# Sign and size of the exchange response in the tail of a two-electron donor

A static perturbation changes the electron density, and the changed density changes the exchange-correlation potential. The coupled-perturbed Kohn-Sham equations carry this feedback in the first-order exchange-correlation matrix $V^{(1)}$. We derive that matrix and evaluate one element of it, $K$, for the B88 exchange functional in the density tail of a donor that holds two electrons.

The question is how $K$ responds when one condition is changed: the functional, the shape or position of the density disturbance, or the permittivity of the host. Each answer is first predicted from the structure of $V^{(1)}$ and then calculated.

## The first-order matrix

We use atomic units. Take a closed-shell system and real basis functions $\chi_m$ that do not depend on the perturbation, and write $X_{mn}=\chi_m\chi_n$. A real symmetric density matrix $P$, summed over both spins, gives the density, its squared gradient and the kinetic energy density:

$$\rho=\sum_{mn}P_{mn}X_{mn},\qquad s=|\nabla\rho|^2,\qquad \tau=\frac12\sum_{mn}P_{mn}\nabla\chi_m\cdot\nabla\chi_n .$$

The exchange-correlation energy is $E_{xc}=\int f(\rho,s,\tau)\,d^3r$. The functional is a generalized gradient approximation (GGA) if $f$ is independent of $\tau$, and a meta-GGA otherwise. We take $f$ to be twice continuously differentiable at the values that occur, and subscripts on $f$ denote partial derivatives. Differentiating $E_{xc}$ with respect to $P_{mn}$ gives the potential matrix

$$V_{mn}=\int\Big[f_\rho X_{mn}+2f_s\nabla\rho\cdot\nabla X_{mn}+\tfrac12 f_\tau\nabla\chi_m\cdot\nabla\chi_n\Big]d^3r. \tag{1}$$

Now replace $P$ by $P+\lambda P^{(1)}$, with $P^{(1)}$ real and symmetric. Since $\rho$ and $\tau$ are linear in $P$, their first-order changes $\rho_1$ and $\tau_1$ are the sums above with $P^{(1)}$ in place of $P$. The squared gradient changes by $s_1=2\nabla\rho\cdot\nabla\rho_1$. The chain rule applied to (1) gives $V^{(1)}=dV/d\lambda$ at $\lambda=0$:

$$\begin{aligned}V^{(1)}_{mn}=\int\Big\{&(f_{\rho\rho}\rho_1+f_{\rho s}s_1+f_{\rho\tau}\tau_1)\,X_{mn}\\&+\big[2(f_{\rho s}\rho_1+f_{ss}s_1+f_{s\tau}\tau_1)\nabla\rho+2f_s\nabla\rho_1\big]\cdot\nabla X_{mn}\\&+\tfrac12(f_{\rho\tau}\rho_1+f_{s\tau}s_1+f_{\tau\tau}\tau_1)\,\nabla\chi_m\cdot\nabla\chi_n\Big\}\,d^3r.\end{aligned}\tag{2}$$

All derivatives of $f$ are taken at the unperturbed density. The term $2f_s\nabla\rho_1$ contains a first derivative of $f$, because $\nabla\rho$ itself stands as a factor in (1). For a GGA every derivative with an index $\tau$ vanishes.

Multiplying (2) by $P^{(1)}_{mn}$ and summing gives $d^2E_{xc}/d\lambda^2$. For a GGA this is

$$\sum_{mn}P^{(1)}_{mn}V^{(1)}_{mn}=\int\big[f_{\rho\rho}\rho_1^2+2f_{\rho s}\rho_1s_1+f_{ss}s_1^2+2f_s|\nabla\rho_1|^2\big]d^3r. \tag{3}$$

## The B88 kernel as three squares

We keep exchange and omit correlation. For a closed shell, B88 is defined by

$$f=-2^{-1/3}\rho^{4/3}g(x),\qquad x=\frac{2^{1/3}\sqrt s}{\rho^{4/3}},\qquad g=C+\frac{\beta x^2}{D},$$

with $D=1+6\beta x\,\mathrm{arsinh}\,x$, $C=\tfrac32(3/4\pi)^{1/3}$ and $\beta$ = 0.0042. The reduced gradient $x$ has no dimension. Define three weights,

$$a=\frac49\Big(\frac gx-g'\Big),\qquad b=xg'',\qquad c=g'.$$

With $\partial x/\partial\rho=-4x/(3\rho)$ and $\partial x/\partial s=x/(2s)$, the derivatives needed in (3) are

$$f_{\rho\rho}=-\frac{\sqrt s}{\rho^2}\Big(a+\frac{16}{9}b\Big),\quad f_{\rho s}=\frac{2b}{3\rho\sqrt s},\quad f_{ss}=\frac{c-b}{4s^{3/2}},\quad f_s=-\frac{c}{2\sqrt s}.$$

Describe the disturbance by three relative amplitudes. The relative density change is $u=\rho_1/\rho$. The relative gradient change along $\nabla\rho$ is $p=\nabla\rho\cdot\nabla\rho_1/s$. The length of the part of $\nabla\rho_1$ perpendicular to $\nabla\rho$, divided by $\sqrt s$, is $q$. Then $s_1=2sp$ and $|\nabla\rho_1|^2=s(p^2+q^2)$. On insertion into (3) the terms in $cp^2$ cancel, and the terms in $b$ form a square:

$$\sum_{mn}P^{(1)}_{mn}V^{(1)}_{mn}=-\int\sqrt s\,\Big[a\,u^2+b\,\big(p-\tfrac43u\big)^2+c\,q^2\Big]d^3r. \tag{4}$$

Each contribution therefore has the sign opposite to that of its weight. To find these signs, put $v=\sqrt{1+x^2}$, $W=1-6\beta x^2/v$ and $T=6\beta(v-v^{-3})D$. Differentiating $g$ gives

$$a=\frac49\Big(\frac Cx-\frac{\beta xW}{D^2}\Big),\qquad b=\frac{\beta x\,(2W^2-T)}{D^3},\qquad c=\frac{\beta x\,(D+W)}{D^2}. \tag{5}$$

- **The weight $c$ is positive.** We have $D+W=2+6\beta x(\mathrm{arsinh}\,x-x/v)$, and $\mathrm{arsinh}\,x\ge x/v$.
- **The weight $b$ changes sign once.** The difference $2W^2-T$ starts at 2, falls as long as $W>0$, and is negative at $W=0$. Its zero lies at $x_*$ = 14.4. Where $W<0$, $x$ exceeds $1/(6\beta)$, so that $\mathrm{arsinh}\,x>2$ and $v-v^{-3}>x$. There $T>2(6\beta x)^2>2W^2$, and $b$ stays negative.
- **The weight $a$ is positive.** The derivative of $g-xg'$ is $-b$, so $g-xg'$ has its minimum at $x_*$. The minimum value is 0.818.

Where $x>x_*$, the square containing the gradient change along $\nabla\rho$ contributes positively to (4), and the other two contribute negatively. The predictions below follow from this competition.

## The model donor and the probe

Take a model semiconductor with one isotropic parabolic band, an assumed effective mass $m^*$ of 0.2 electron masses and an assumed relative permittivity $\varepsilon$ of 12. A point donor of unit charge holds two electrons in a singlet. Measure lengths in $a^*=a_0\varepsilon/m^*$ = 3.18 nm and energies in $E^*=E_hm^*/\varepsilon^2$ = 37.8 meV, where $a_0$ is the Bohr radius and $E_h$ the hartree. In these units the Hamiltonian is that of the ion H⁻, and we apply the functional in the same units. Setting $m^*=\varepsilon=1$ gives the free ion.

Both electrons occupy the model orbital

$$\phi=\sqrt{\zeta^3/\pi}\;e^{-y},\qquad y=\zeta r,$$

with an assumed exponent $\zeta$ = 0.6875. We hold this orbital fixed in all changes of the functional. Then $\rho=2\phi^2$, $\sqrt s=2\zeta\rho$, and

$$x=2\pi^{1/3}e^{2y/3}.$$

The reduced gradient grows outward and passes $x_*$ at $y_*$ = 2.39, a radius of 11.1 nm. We call the region beyond it the tail.

As a probe take a second basis function confined to a shell of centre $y_0$ and full width $d$:

$$\chi=\zeta^{3/2}\,\frac{\psi(y)}{y}\,Y_{l},\qquad \psi=\sqrt{\frac{8}{3d}}\,\cos^2\frac{\pi(y-y_0)}{d}\quad\text{for }|y-y_0|<\frac d2,$$

and $\psi=0$ elsewhere. Here $Y_l$ is a normalized real spherical harmonic with $l\ge1$, which makes $\chi$ orthogonal to $\phi$. The radial function obeys

$$\int\psi^2dy=1,\qquad N\equiv\int\psi'^2dy=\frac{4\pi^2}{3d^2},$$

so $N$ measures the radial sharpness of the probe. Every shell used below lies wholly in the tail.

Let $\chi_1=\phi$ and $\chi_2=\chi$, and choose $P^{(1)}_{12}=P^{(1)}_{21}=\tfrac12$ with zero diagonal. The disturbance is $\rho_1=\phi\chi$, which conserves the electron number. The element we study is $K=V^{(1)}_{12}$, and for this $P^{(1)}$ it equals the left side of (4).

To see what $K$ does, mix the occupied orbital into $\phi\cos\theta+\chi\sin\theta$. At $\theta=0$ the density matrix has $dP/d\theta=4P^{(1)}$ and $d^2P/d\theta^2=\mathrm{diag}(-4,4)$, so

$$\frac{d^2E_{xc}}{d\theta^2}=16\,\Big(K+\frac{V_{22}-V_{11}}{4}\Big). \tag{6}$$

At given $V_{22}-V_{11}$, a positive $K$ resists the mixing and a negative $K$ favours it.

### The working formula

For this probe $u=\chi/(2\phi)$, which is proportional to $e^y\psi Y_l/y$, and $\sqrt s\,u^2=\zeta\chi^2$. The density gradient is radial, so $p=u-\tfrac12\partial u/\partial y$ and $q^2=|\nabla_\Omega u|^2/(4y^2)$, where $\nabla_\Omega$ is the gradient on the unit sphere. The integral of $|\nabla_\Omega Y_l|^2$ over that sphere is $l(l+1)$. Equation (4) becomes a sum of a local, a radial and a transverse part, $K=K_0+K_r+K_t$:

$$\begin{aligned}K_0&=-\zeta\int a\,\psi^2\,dy,\\K_r&=-\frac\zeta4\int b\,\Big[\psi'+\Big(\frac53-\frac1y\Big)\psi\Big]^2dy,\\K_t&=-\frac\zeta4\,l(l+1)\int\frac{c\,\psi^2}{y^2}\,dy.\end{aligned}\tag{7}$$

In the tail $K_0<0$, $K_r>0$ and $K_t<0$. For predictions we freeze the weights and $1/y$ at the centre of the shell. The cross term $\psi\psi'$ then integrates to zero, which leaves the estimate

$$K\approx-\zeta\Big\{a+\frac b4\Big[N+\Big(\frac53-\frac1{y_0}\Big)^2\Big]+\frac{c\,l(l+1)}{4y_0^2}\Big\}. \tag{8}$$

Below, "estimate" means (8), and "calculation" means numerical integration of (7). Both are multiplied by $E^*$ to give meV.

### The baseline

Choose $y_0$ = 5, $d$ = 1 and $l=1$. The shell has a radius of 23.1 nm and a width of 4.62 nm. At its centre $x$ = 82.1, and the weights are $a$ = 0.00626, $b$ = −0.00483 and $c$ = 0.0271. The sharpness is $N$ = 13.2, against 2.15 for the other term in the square bracket of (8).

| Part | Estimate (meV) | Calculation (meV) |
|---|---|---|
| Local, $K_0$ | −0.163 | −0.163 |
| Radial, $K_r$ | 0.481 | 0.491 |
| Transverse, $K_t$ | −0.0141 | −0.0141 |
| Total, $K$ | 0.304 | 0.314 |

The radial part outweighs the other two, and $K$ is positive. For the free H⁻ ion with the same model orbital and the same scaled shell, $K$ is 226 meV. Each change below starts from this baseline.

## Change 1: remove the gradient correction

**Reasoning.** Setting $\beta=0$ gives the local density approximation (LDA), with $g=C$. Then $b=c=0$ and $a=(4/9)(C/x)$. The positive part of (7) disappears, so $K$ must become negative, whatever the shell. The local part survives with its weight multiplied by 0.804, which gives an estimate of −0.131 meV.

**Calculation.** The integral is −0.131 meV. The gradient correction thus reverses the sign of this matrix element, and the B88 value has 2.38 times the magnitude of the LDA value.

## Change 2: make the shell narrower or wider

**Reasoning.** In (8) the width enters through $N\propto d^{-2}$. Narrowing the shell to $d$ = 0.5 quadruples $N$ and multiplies the radial part by 3.58, while the two negative parts stay as they are. So $K$ should rise, to an estimated 1.54 meV.

Widening the shell weakens the radial part. The estimate passes through zero at

$$N=-\frac{4a+c\,l(l+1)/y_0^2}{b}-\Big(\frac53-\frac1{y_0}\Big)^2,$$

which corresponds to $d$ = 1.94. A shell with $d$ = 3 should therefore have a negative $K$, estimated at −0.0634 meV.

**Calculation.** The narrow shell gives 1.55 meV and the wide shell −0.0590 meV. At one and the same radius, the B88 kernel resists a sharp radial disturbance and favours a broad one.

The plot below shows the estimate (8) and its parts against the width $d$ at $y_0$ = 5 and $l=1$, with the three calculated values of $K$ as points close to the estimated total. The positive radial part falls as the shell widens, while the sum of the local and transverse parts stays at −0.177 meV. The two balance at $d$ = 1.94, where the estimate changes sign.

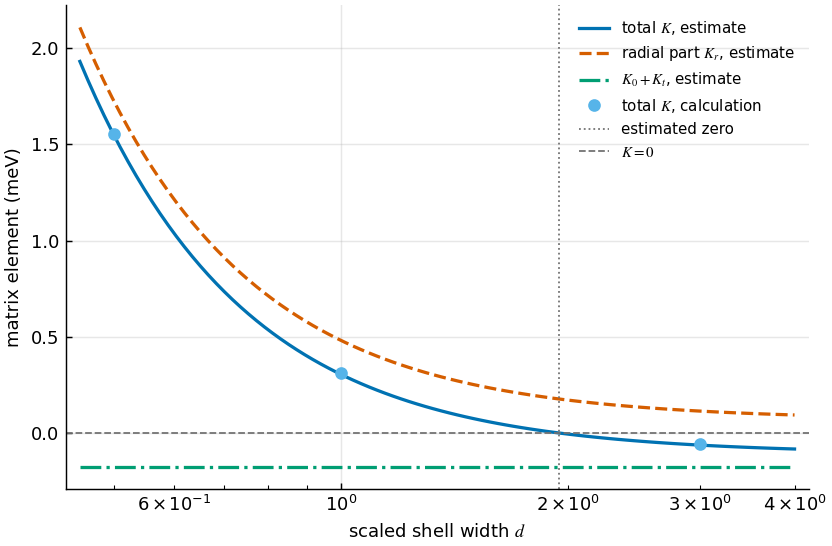

## Change 3: add angular nodes

**Reasoning.** A higher $l$ also makes the disturbance vary faster in space, but in the direction perpendicular to $\nabla\rho$. That variation is weighted by $c$, which is positive, so the effect is opposite to that of narrowing the shell. By (7), $K_t$ is proportional to $l(l+1)$, and the other two parts do not depend on $l$. Raising $l$ from 1 to 8 multiplies $K_t$ by 36. The estimate is −0.189 meV, a reversal of sign.

**Calculation.** The integral is −0.181 meV. The calculated baseline parts place the zero of $K$ at $l(l+1)$ = 46.4, so $K$ is negative from $l$ = 7 upward.

This whole dependence on $l$ comes from the term $2f_s\nabla\rho_1$ in (2). The remaining gradient terms contain $\nabla\rho_1$ through $s_1$, which is blind to its perpendicular part.

## Change 4: move the shell outward

**Reasoning.** In the LDA the weight $a$ is proportional to $1/x$, so a shift $\Delta y_0$ multiplies $K$ by $e^{-2\Delta y_0/3}$. For B88, write $L=\mathrm{arsinh}\,x$, which grows as $2y/3$ at large $y$. In that limit $D\simeq6\beta xL$, $W\simeq-6\beta x$ and $T\simeq(6\beta x)^2L$, and (5) gives

$$a\simeq\frac{2}{27L^2},\qquad b\simeq-\frac{1}{6L^2},\qquad c\simeq\frac1{6L}.$$

These weights fall as powers of the radius, and $\beta$ has cancelled from them. Their relative variation across a shell of fixed width tends to zero, so (8) gives the leading behaviour. The transverse part falls as $y_0^{-3}$ and the other two as $y_0^{-2}$. Adding those two gives

$$K\simeq\frac{\zeta\,(1+N)}{24L^2}\qquad(y_0\to\infty\text{ at fixed }d\text{ and }l). \tag{9}$$

Far enough out, $K$ is therefore positive for any fixed width and any fixed $l$.

Now move the shell to $y_0$ = 10, a radius of 46.2 nm. The LDA element must shrink by the factor 0.0357. For B88 the $L^{-2}$ law predicts that the radial part shrinks by a factor near 0.37. So $K$ should stay positive and fall more slowly than in the LDA. The estimate (8) is 0.149 meV.

**Calculation.** The radial part is multiplied by 0.377, and $K$ becomes 0.152 meV. The LDA value at the new position is −0.00469 meV. The ratio of the two magnitudes has grown from 2.38 to 32.4, and by (9) it grows without bound as the shell moves farther out.

## Change 5: raise the permittivity of the host

Raise $\varepsilon$ to an assumed value of 15 at the same effective mass. The length unit $a^*$ grows by the factor 1.25, and the energy unit $E^*$ is multiplied by 0.640. The outcome depends on what is held fixed.

**Reasoning, shell expanding with the donor.** If $y_0$ and $d$ keep their values, the integrals in (7) are unchanged. Then $K$ follows $E^*\propto\varepsilon^{-2}$ and falls, to an estimated 0.194 meV.

**Reasoning, shell fixed in nanometres.** The donor now expands under a stationary shell, so the scaled centre and width drop to $y_0$ = 4 and $d$ = 0.800. The sharpness $N$ grows as $\varepsilon^2$, and the product $E^*N$ is unchanged. The largest term in (8) therefore follows $|b|$, which at the new centre is 1.19 times its baseline value. The weight $a$ grows by the factor 1.59, which nearly cancels the drop of $E^*$ in the local part. So $K$ should rise, although the Coulomb interaction is weaker. The estimate is 0.359 meV.

**Calculation.** The expanding shell gives 0.201 meV, a fall of 36%. The stationary shell gives 0.353 meV, a rise of 13%.

## Change 6: add a dependence on the kinetic energy density

Turn B88 into a model meta-GGA by adding

$$\Delta f=-\eta\,\frac{\rho}{\sqrt s}\,\omega,\qquad \omega=\tau-\frac{s}{8\rho},$$

with an assumed strength $\eta$ = 0.01. Both $f_{\rho\tau}$ and $f_{s\tau}$ are now nonzero, so all three lines of (2) contribute.

**Reasoning.** For one doubly occupied real orbital, $\tau$ and $s/(8\rho)$ both equal $|\nabla\phi|^2$. Hence $\omega=0$, and the added term leaves the unperturbed energy unchanged. Along the path $P+\lambda P^{(1)}$ the density is $\rho(1+\lambda u)$, and

$$\tau_1=\tfrac12\nabla\phi\cdot\nabla\chi=u\tau+\tfrac14\nabla\rho\cdot\nabla u.$$

The terms linear in $\lambda$ cancel between $\tau$ and $s/(8\rho)$, which leaves

$$\omega=-\frac{\lambda^2\rho\,|\nabla u|^2}{8\,(1+\lambda u)}.$$

Since $\omega$ is of second order, its prefactor may be taken at $\lambda=0$, where $\rho/\sqrt s=1/(2\zeta)$. Two derivatives with respect to $\lambda$ give

$$\Delta K=\frac{\eta}{8\zeta}\int\rho\,|\nabla u|^2d^3r=\frac{\eta\zeta}{16}\Big[N+1+\int\psi^2\Big(\frac{l(l+1)}{y^2}-\frac2y\Big)dy\Big], \tag{10}$$

where the last form uses one integration by parts. The first form shows that $\Delta K$ has the sign of $\eta$. Putting $y=y_0$ in the second form predicts an increase of 0.225 meV.

**Calculation.** Inserting $\Delta f$ directly into (2), with all its $\tau$ terms, and integrating gives $\Delta K$ = 0.225 meV, in agreement with (10). This is 72% of the baseline.

The mixed orbital $\phi\cos\theta+\chi\sin\theta$ is still a single orbital, so the added energy vanishes along the mixing path. Equation (6) then requires

$$\Delta V_{22}-\Delta V_{11}=-4\,\Delta K.$$

Equation (1) gives $\Delta V_{11}=0$ and $\Delta V_{22}$ = −0.899 meV, as required. The added term changes the potential matrix and the first-order matrix by amounts that cancel in the curvature (6). A response calculation that kept $\Delta f$ in (1) and dropped it from (2) would get that curvature wrong by $4(\Delta V_{22}-\Delta V_{11})$.

## The responses side by side

| Case | Estimate of $K$ (meV) | Calculated $K$ (meV) | Ratio to baseline |
|---|---|---|---|
| Baseline | 0.304 | 0.314 | 1 |
| LDA, $\beta=0$ | −0.131 | −0.131 | −0.419 |
| Narrow shell, $d$ = 0.5 | 1.54 | 1.55 | 4.96 |
| Wide shell, $d$ = 3 | −0.0634 | −0.0590 | −0.188 |
| Angular nodes, $l$ = 8 | −0.189 | −0.181 | −0.577 |
| Distant shell, $y_0$ = 10 | 0.149 | 0.152 | 0.484 |
| $\varepsilon$ = 15, expanding shell | 0.194 | 0.201 | 0.640 |
| $\varepsilon$ = 15, stationary shell | 0.359 | 0.353 | 1.13 |
| Meta-GGA, $\eta$ = 0.01 | 0.529 | 0.538 | 1.72 |

The estimate has the calculated sign in every row, and its largest deviation from the calculation is 7.4%.

Equation (2) holds for a closed shell, a real basis independent of the perturbation and a real symmetric $P^{(1)}$. The numbers belong to the model donor, with its assumed band, permittivity and exponential orbital, and with exchange as the sole contribution to $f$. In the tail of that model, B88 gives a positive $K$ when the radial square in (4) outweighs the local and transverse squares together, and a negative $K$ when they outweigh it.